**Problem: Valence-band order of AlN with a negative crystal field**

Describe the valence-band top of wurtzite AlN at Γ by three p-like Bloch states with spin, uncoupled from all other bands. In the quasicubic model, one parameter Δso fixes an isotropic spin-orbit coupling, and the crystal field shifts pz by −Δcr relative to px and py, with z along the c axis. Take the assumed values Δso = 20 meV and Δcr = −200 meV. The fundamental gap at Γ is 6.015 eV at room temperature (compiled value, Feneberg 2010).

(a) Derive the separations of the three valence levels.
(b) Find their order and the gap from each level to the conduction-band minimum at Γ.

**Solution**

**(a)** With L and S in units of ħ, the Hamiltonian for electron energies is

H = (2Δso/3) L·S − Δcr |pz⟩⟨pz|.

For Δcr = 0, L·S equals 1/2 for j = 3/2 and −1 for j = 1/2, so the quartet lies Δso above the doublet.

H conserves mj = mL + mS. The state |+1,↑⟩ is the only one with mj = 3/2. It belongs to Γ9 and has no pz part, so

E(Γ9) = Δso/3.

For mj = 1/2, the states |+1,↓⟩ and |0,↑⟩ = |pz,↑⟩ belong to Γ7. The diagonal elements of L·S are −1/2 and 0, and its off-diagonal element is 1/√2. In this order the block of H is

| −Δso/3  √2Δso/3 |
| √2Δso/3  −Δcr |

Time reversal gives the same energies for negative mj.

Let δ = E(Γ9) − E(Γ7). Substituting E = Δso/3 − δ in the secular equation gives

(2Δso/3 − δ)(Δso/3 + Δcr − δ) − 2Δso²/9 = 0,

δ² − (Δso + Δcr)δ + (2/3)ΔsoΔcr = 0.

With Γ7+ denoting the upper Γ7 level, the roots are

δ± = E(Γ9) − E(Γ7±) = (Δso + Δcr)/2 ∓ √{[(Δso + Δcr)/2]² − (2/3)ΔsoΔcr}.

Both are unchanged when Δso and Δcr are interchanged.

**(b)** The product of the roots is (2/3)ΔsoΔcr. It is negative here, so one Γ7 level lies above Γ9 and the other below. Numerically,

(Δso + Δcr)/2 = -90.0 meV,
square root = 103.8 meV,
δ+ = -193.8 meV,
δ− = 13.8 meV.

From the top down, the order is Γ7+, Γ9, Γ7−. The measured gap therefore belongs to Γ7+, and the other two follow by adding the model's splittings:

| Level | Gap formula | Gap (eV) |
|---|---|---|
| Γ7+ | Eg | 6.015 |
| Γ9 | Eg − δ+ | 6.209 |
| Γ7− | Eg − δ+ + δ− | 6.223 |

**Check by limits.** For Δso > 0 and |Δcr| ≪ Δso, expanding the root gives δ+ → 2Δcr/3, so the upper two levels are 2|Δcr|/3 apart. For Δcr < 0 and Δso ≪ |Δcr|, the expansion gives instead

δ− → 2Δso/3, δ+ → Δcr + Δso/3.

The spacing 2Δso/3 then separates the lower two levels, Γ9 and Γ7−. For the assumed parameters it is 13.3 meV, against 13.8 meV from the full formula. The upper spacing, −δ+, is 193.3 meV in this limit, against 193.8 meV.

Δcr is varied in the plot at fixed Δso = 20 meV, and the level energies are measured from Γ9. The Γ7+ level crosses Γ9 at Δcr = 0 and lies above it for negative Δcr. Towards the value assumed for AlN, marked by the vertical line, the Γ7− curve flattens just below Γ9 while Γ7+ keeps moving away.

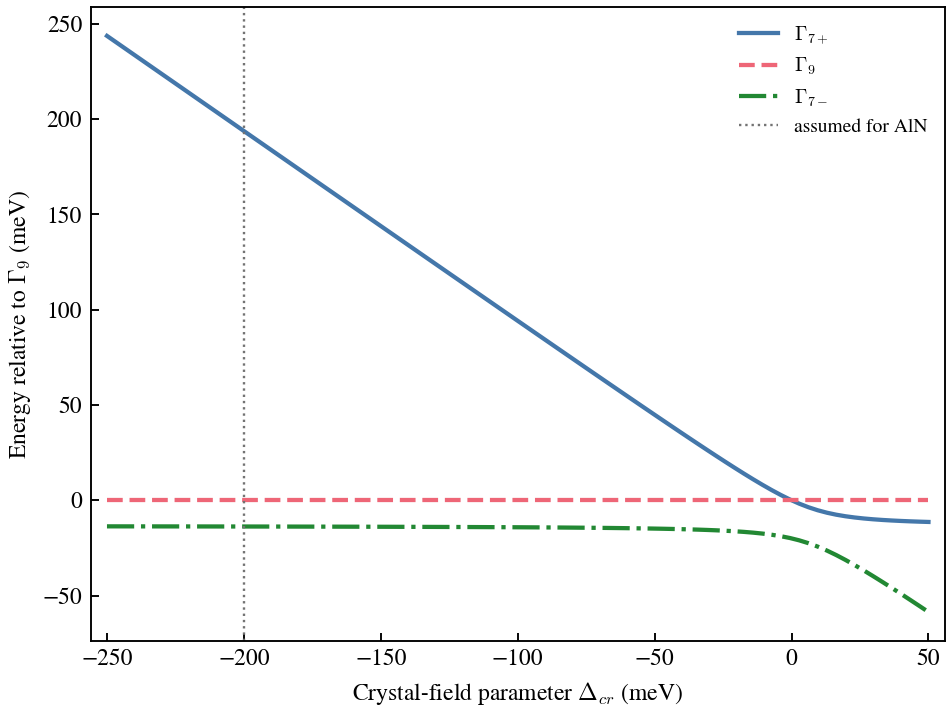

